**How far does an overflooded insulator charge, and what moves it?**

A planar insulator receives a positive ion beam and flood electrons of energy E0 = 10 eV. The flood supplies 2 times the positive surface current. How does the floating potential respond when one condition changes and the others stay fixed?

**Conventions and premises**

V is the surface potential relative to the plane where the flood electrons start with kinetic energy E0, and e is the positive elementary charge. All current densities are magnitudes:

- J_b is the current density of singly charged ions, and g is the number of secondary electrons emitted per ion. An arriving ion and a departing electron both charge the surface positively, so the positive current density is J₊ = J_b(1 + g).
- J_e is the flood current density reaching the surface at V = 0.

For V ≤ 0 all secondary electrons escape, and J_b and g do not depend on V. Every flood electron that reaches the surface stays there and releases no other electron. The insulator does not leak, the potential falls steadily towards the surface, and the electrons cross the gap without collisions.

The flood has a cosine flux distribution: the flux per unit solid angle is proportional to cos θ, with θ measured from the surface normal.

**The balance**

A planar potential changes only the motion along the normal. An electron therefore reaches the surface if its normal energy exceeds the barrier:

E0 cos²θ > e|V|

With x = e|V|/E0, the limiting angle obeys cos²θₘ = x. For 0 ≤ x ≤ 1 the accepted fraction of the flux is

f = ∫₀^θₘ 2 sin θ cos θ dθ = sin²θₘ = 1 − x

In the steady state J_e f = J₊. For J₊ < J_e this gives

V = −(E0/e)[1 − J_b(1 + g)/J_e]

The state is stable. If the surface is less negative than this, more electrons arrive than the balance needs and V falls. If it is more negative, fewer arrive and V rises.

The gap above the limit −E0/e is

V + E0/e = (E0/e) J₊/J_e

It is positive for any positive J₊, so a stronger flood narrows the gap but cannot carry V past the limit. In the starting state half of the flood electrons must be accepted, and V = −5 V.

**Change 1: the flood current is doubled**

Reasoning: J₊ is unchanged, so the surface must accept a smaller fraction of a larger supply. The barrier has to rise and V becomes more negative. The gap is inversely proportional to J_e, so it halves.

Calculation: J₊/J_e = 1/4, which gives V = −7.50 V, a shift of −2.50 V.

**Change 2: the electron energy is doubled at fixed J_e**

Reasoning: the required fraction is still one half. It depends on V only through e|V|/E0, so |V| must double with E0.

Calculation: V = −10 V, a shift of −5 V. Doubling the energy moves this surface further than doubling the current.

**Change 3: the secondary yield rises**

Let g rise from an assumed 1 to an assumed 1.5, with J_b and J_e fixed.

Reasoning: more electrons leave, so more flood electrons must be accepted. The barrier falls and V becomes less negative. The gap grows by the same factor as 1 + g, which is 1.25.

Calculation: J₊/J_e = 0.625, so V = −3.75 V, a shift of +1.25 V.

**Change 4: the ion beam stops while the flood runs**

Reasoning: no positive current remains to balance the electrons. The surface charges negatively until the accepted fraction has fallen to zero.

Calculation: with J_b = 0, V approaches −E0/e = −10 V, a shift of −5 V.

**Change 5: the flood is directed more along the normal**

Let the flux per unit solid angle become proportional to cos³θ, with E0 and J_e unchanged.

Reasoning: a larger share of the electrons has a high normal energy. The old barrier would admit too many, so V becomes more negative. No normal energy exceeds E0, so the limit stays where it was.

Calculation: the accepted fraction is now

f = ∫₀^θₘ 4 sin θ cos³θ dθ = 1 − cos⁴θₘ = 1 − x²

Setting f = J₊/J_e gives V = −(E0/e)√(1 − J₊/J_e) = −7.07 V, a shift of −2.07 V.

**Summary**

Condition changed | V (V) | Shift (V)
Starting state | −5 | 0
J_e doubled | −7.50 | −2.50
E0 doubled | −10 | −5
g raised | −3.75 | +1.25
Beam stopped | −10 | −5
cos³θ flux | −7.07 | −2.07

The current ratio and the angular distribution set where V lies between zero and the limit. The electron energy sets the limit.

The plot below shows V against J₊/J_e for the cosine flux at E0 = 10 eV and 20 eV, and for the cos³θ flux at 10 eV. The two curves of equal energy start from the same limit at J₊ = 0 and meet again at V = 0 when J₊ = J_e, but in between the flux directed more along the normal holds the surface more negative. Doubling the energy doubles the depth of the cosine line at every ratio below 1, including the limit itself.

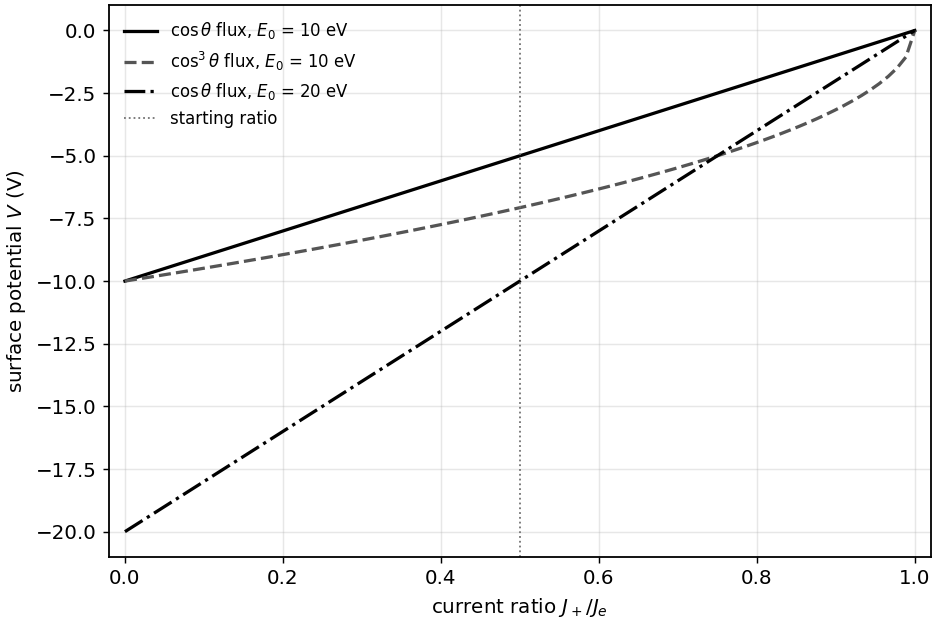

